# How growth speed limits near-surface spinodal amplification

Dear colleague,

Your slow and fast GaAsSb runs pose a definite question: how much can a faint lateral composition wave grow before it is buried? The six problems below lead to a bound on that growth, and then to a limit on the growth speed.

Let $c$ be the Sb fraction on the group-V sublattice. Atoms can exchange within a depth $d$ below the growing surface, and everything deeper is frozen. The surface advances at constant speed $v$. I use these premises:

- The coherent free energy per volume, $f(c)$, includes the elastic energy. Its curvature is $f''=-B$, with $B>0$, over the whole composition range that the wave visits.
- The gradient energy per volume is $\kappa|\nabla c|^2$, with no factor ½. Here $\nabla$ acts in the plane of the layer.
- The mobility $M$ is defined by the exchange flux $\mathbf J=-M\nabla\mu$, where $\mu$ is an energy per volume. $M$, $B$ and $\kappa$ are positive constants, isotropic in the plane.
- Noise enters with the deposit, and none is added later.
- In Problems 1 to 4, thin horizontal slices exchange no atoms and have no gradient energy between them. Problem 5 replaces this premise.

## Problem 1. Which waves lower the free energy?

Find the exchange potential $\mu$ of a slice. Then find the mean free-energy change caused by a wave $u=A\cos qx$ on a uniform composition $c_0$.

**Solution.** Per unit slice thickness, the free energy is

$$F=\int\left[f(c)+\kappa|\nabla c|^2\right]dS .$$

Vary $c$ by $\delta c$ and integrate the gradient term by parts. With periodic lateral boundaries the edge terms cancel:

$$\delta F=\int\left[f'(c)-2\kappa\nabla^2c\right]\delta c\,dS .$$

The bracket is the exchange potential. With $c=c_0+u$ and constant curvature,

$$\mu=f'(c_0)-Bu-2\kappa\nabla^2u .$$

For the energy of the cosine wave, the term linear in $u$ averages to zero over a period. The mean of $-Bu^2/2$ is $-BA^2/4$, and the mean of $\kappa(\partial_xu)^2$ is $\kappa q^2A^2/2$. Hence

$$\Delta\bar f=\frac{A^2}{4}\left(2\kappa q^2-B\right).$$

The wave lowers the free energy if $q^2<B/(2\kappa)$, that is, if its wavelength exceeds $2\pi\sqrt{2\kappa/B}$.

## Problem 2. How fast does each wave grow?

Find the growth rate $\sigma(q)$ of a lateral wave in a mobile slice.

**Solution.** Conservation of the exchanged atoms gives $\partial_tc=-\nabla\cdot\mathbf J=M\nabla^2\mu$. Insert the potential from Problem 1:

$$\partial_tu=-MB\,\nabla^2u-2M\kappa\,\nabla^4u .$$

For a wave of lateral wavenumber $q$, $\nabla^2$ gives $-q^2$ and $\nabla^4$ gives $q^4$. Its amplitude therefore varies as $e^{\sigma t}$ with

$$\sigma(q)=Mq^2\left(B-2\kappa q^2\right).$$

The sign of $\sigma$ agrees with Problem 1: waves that lower the free energy grow, and waves that raise it decay. The factor $q^2$ in front slows the long waves, because their atoms have farther to travel.

## Problem 3. Which wave wins?

Find the largest growth rate and its wavelength.

**Solution.** Complete the square in $q^2$:

$$\sigma(q)=\frac{MB^2}{8\kappa}-2M\kappa\left(q^2-\frac{B}{4\kappa}\right)^2 .$$

The second term is never positive and vanishes at $q_m^2=B/(4\kappa)$. Thus

$$\sigma_m=\frac{MB^2}{8\kappa},\qquad \lambda_m=\frac{2\pi}{q_m}=4\pi\sqrt{\frac{\kappa}{B}} .$$

The growth speed $v$ appears in neither expression. Within these premises, changing the speed leaves the fastest-growing wavelength where it was.

## Problem 4. How much growth fits in before burial?

Bound the amplification of the deposited noise. Then find the growth speed that keeps the amplitude gain at or below a chosen value $G>1$.

**Solution.** A slice starts at the surface and lies at depth $z=vt$ after time $t$. It freezes at $z=d$, so it stays mobile for the time $d/v$. A wave deposited with amplitude $a_0(q)$ is buried with

$$a(q)=a_0(q)\,e^{\sigma(q)d/v} .$$

Since $\sigma(q)\le\sigma_m$, every wave obeys

$$\boxed{\;\left|\frac{a(q)}{a_0(q)}\right|\le e^{\Lambda},\qquad \Lambda=\frac{MB^2d}{8\kappa v}\;}$$

with equality at $\lambda_m=4\pi\sqrt{\kappa/B}$.

The bound carries over to noise made of many waves. By Parseval's theorem the composition variance of a slice is the sum of its squared Fourier amplitudes. Each term grows by at most $e^{2\Lambda}$, so the variance does too, and the root-mean-square composition noise grows by at most $e^{\Lambda}$.

Requiring $e^\Lambda\le G$ gives the speed limit

$$v\ge v_1=\frac{MB^2d}{8\kappa\ln G} .$$

If the deposit contains the wavelength $\lambda_m$, this condition is also necessary.

## Problem 5. What if the mobile layer is stirred vertically?

Now let vertical exchange keep the wave amplitude $a(t)$ uniform through the mobile layer. No atoms diffuse into the frozen crystal, and there is no gradient energy across that boundary. The deposit carries a lasting lateral pattern of amplitude $a_0$. Find the steady gain.

**Solution.** Per unit area, the layer holds the amount $d\,a$ of the wave. Deposition adds $va_0$ per unit time, burial removes $va$, and lateral exchange contributes $\sigma d\,a$:

$$d\,\frac{da}{dt}=\sigma d\,a+v(a_0-a) .$$

A departure from the steady state varies as $e^{(\sigma-v/d)t}$, which decays if $\sigma d/v<1$. The steady gain is then

$$\frac{a}{a_0}=\frac{1}{1-\sigma d/v},$$

and its largest value, at $\lambda_m$, is $1/(1-\Lambda)$ for $\Lambda<1$.

This exceeds $e^\Lambda$ for $0<\Lambda<1$, because $1-\Lambda<e^{-\Lambda}$. The reason lies in the residence times. In the stirred layer they follow the distribution $(v/d)e^{-vt/d}$. The mean is still $d/v$, but averaging $e^{\sigma t}$ gives the long stays extra weight:

$$\int_0^\infty\frac vd\,e^{-vt/d}\,e^{\sigma t}\,dt=\frac{1}{1-\sigma d/v}\qquad(\sigma d/v<1).$$

For $\Lambda>1$ the wave at $\lambda_m$ grows inside the layer faster than burial removes it. The linear equation then has no finite bound on the gain. So the exponential bound of Problem 4 rests on the absence of vertical exchange.

To hold the stirred gain at or below $G$, you need $1-\Lambda\ge1/G$, or

$$v\ge v_2=\frac{MB^2d}{8\kappa}\,\frac{G}{G-1} .$$

## Problem 6. GaAsSb at your slow and fast rates

Compare growth at 0.1 nm/s and 1 nm/s. The target is an amplitude gain of at most 1.5. Use a model GaAsSb layer with these assumed parameters, the same at both speeds:

| Assumed parameter | Value |
|---|---|
| Curvature magnitude $B$ | 10⁸ J/m³ |
| Gradient coefficient $\kappa$ | 10⁻¹⁰ J/m |
| Mobility $M$ | 2 × 10⁻²⁶ m⁵/(J s) |
| Mobile depth $d$ | 1 nm |
| Deposited wave amplitude $a_0$ at $\lambda_m$, as an Sb fraction | 0.002 |

**Solution.** Problem 3 gives $\lambda_m$ = 12.6 nm and $\sigma_m$ = 0.250 s⁻¹. For slices without vertical exchange, Problem 4 then gives:

| Quantity | Slow | Fast |
|---|---|---|
| Growth speed (nm/s) | 0.1 | 1 |
| Mobile time $d/v$ (s) | 10 | 1 |
| Exponent $\Lambda$ | 2.50 | 0.250 |
| Largest gain $e^\Lambda$ | 12.2 | 1.28 |
| Buried amplitude at $\lambda_m$ | 0.0244 | 0.00257 |

The fast run meets the target and the slow run misses it. The speed limit is $v_1$ = 0.617 nm/s, which lies between your two speeds.

Vertical stirring makes the contrast sharper. At the fast rate the largest gain becomes 1.33, still within the target. At the slow rate $\Lambda$ exceeds 1, so the linear stirred model gives no finite bound. The stirred speed limit is $v_2$ = 0.750 nm/s, and the fast run satisfies that one as well.

The largest amplitude gain, reached at $\lambda_m$, is plotted against growth speed for both models, with $\sigma_m$ = 0.250 s⁻¹ and $d$ = 1 nm held fixed. The stirred curve lies above the unstirred one and rises more steeply as growth slows, so it meets the target gain at the higher speed $v_2$ instead of $v_1$. Your slow rate lies to the left of the plotted range.

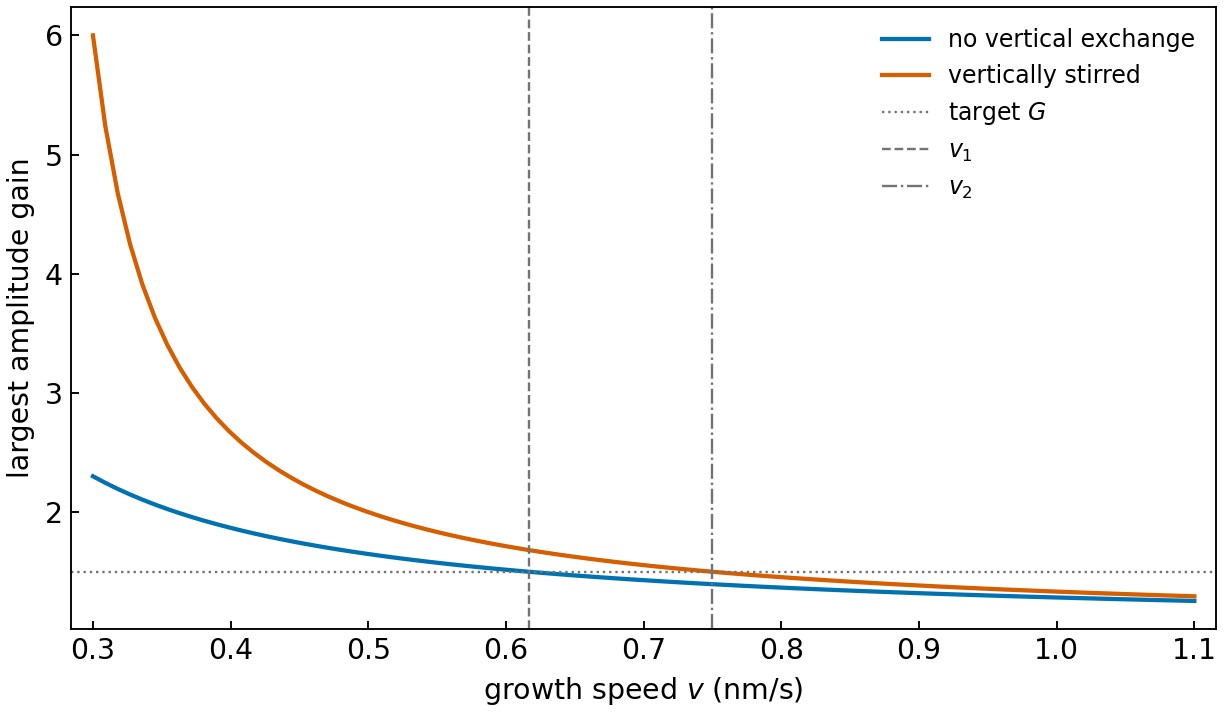

Within the unstirred model, you can also find the product $\sigma_md$ without knowing the deposited noise. If both runs start with the same amplitude at $\lambda_m$, it cancels from the ratio of the buried amplitudes:

$$\ln\frac{a_{\rm slow}}{a_{\rm fast}}=\sigma_md\left(\frac1{v_{\rm slow}}-\frac1{v_{\rm fast}}\right).$$

For the assumed parameters the amplitude ratio is 9.49. A measured ratio would give you the product $\sigma_md$, and with it the speed limit $v_1=\sigma_md/\ln G$ for any gain you choose to allow.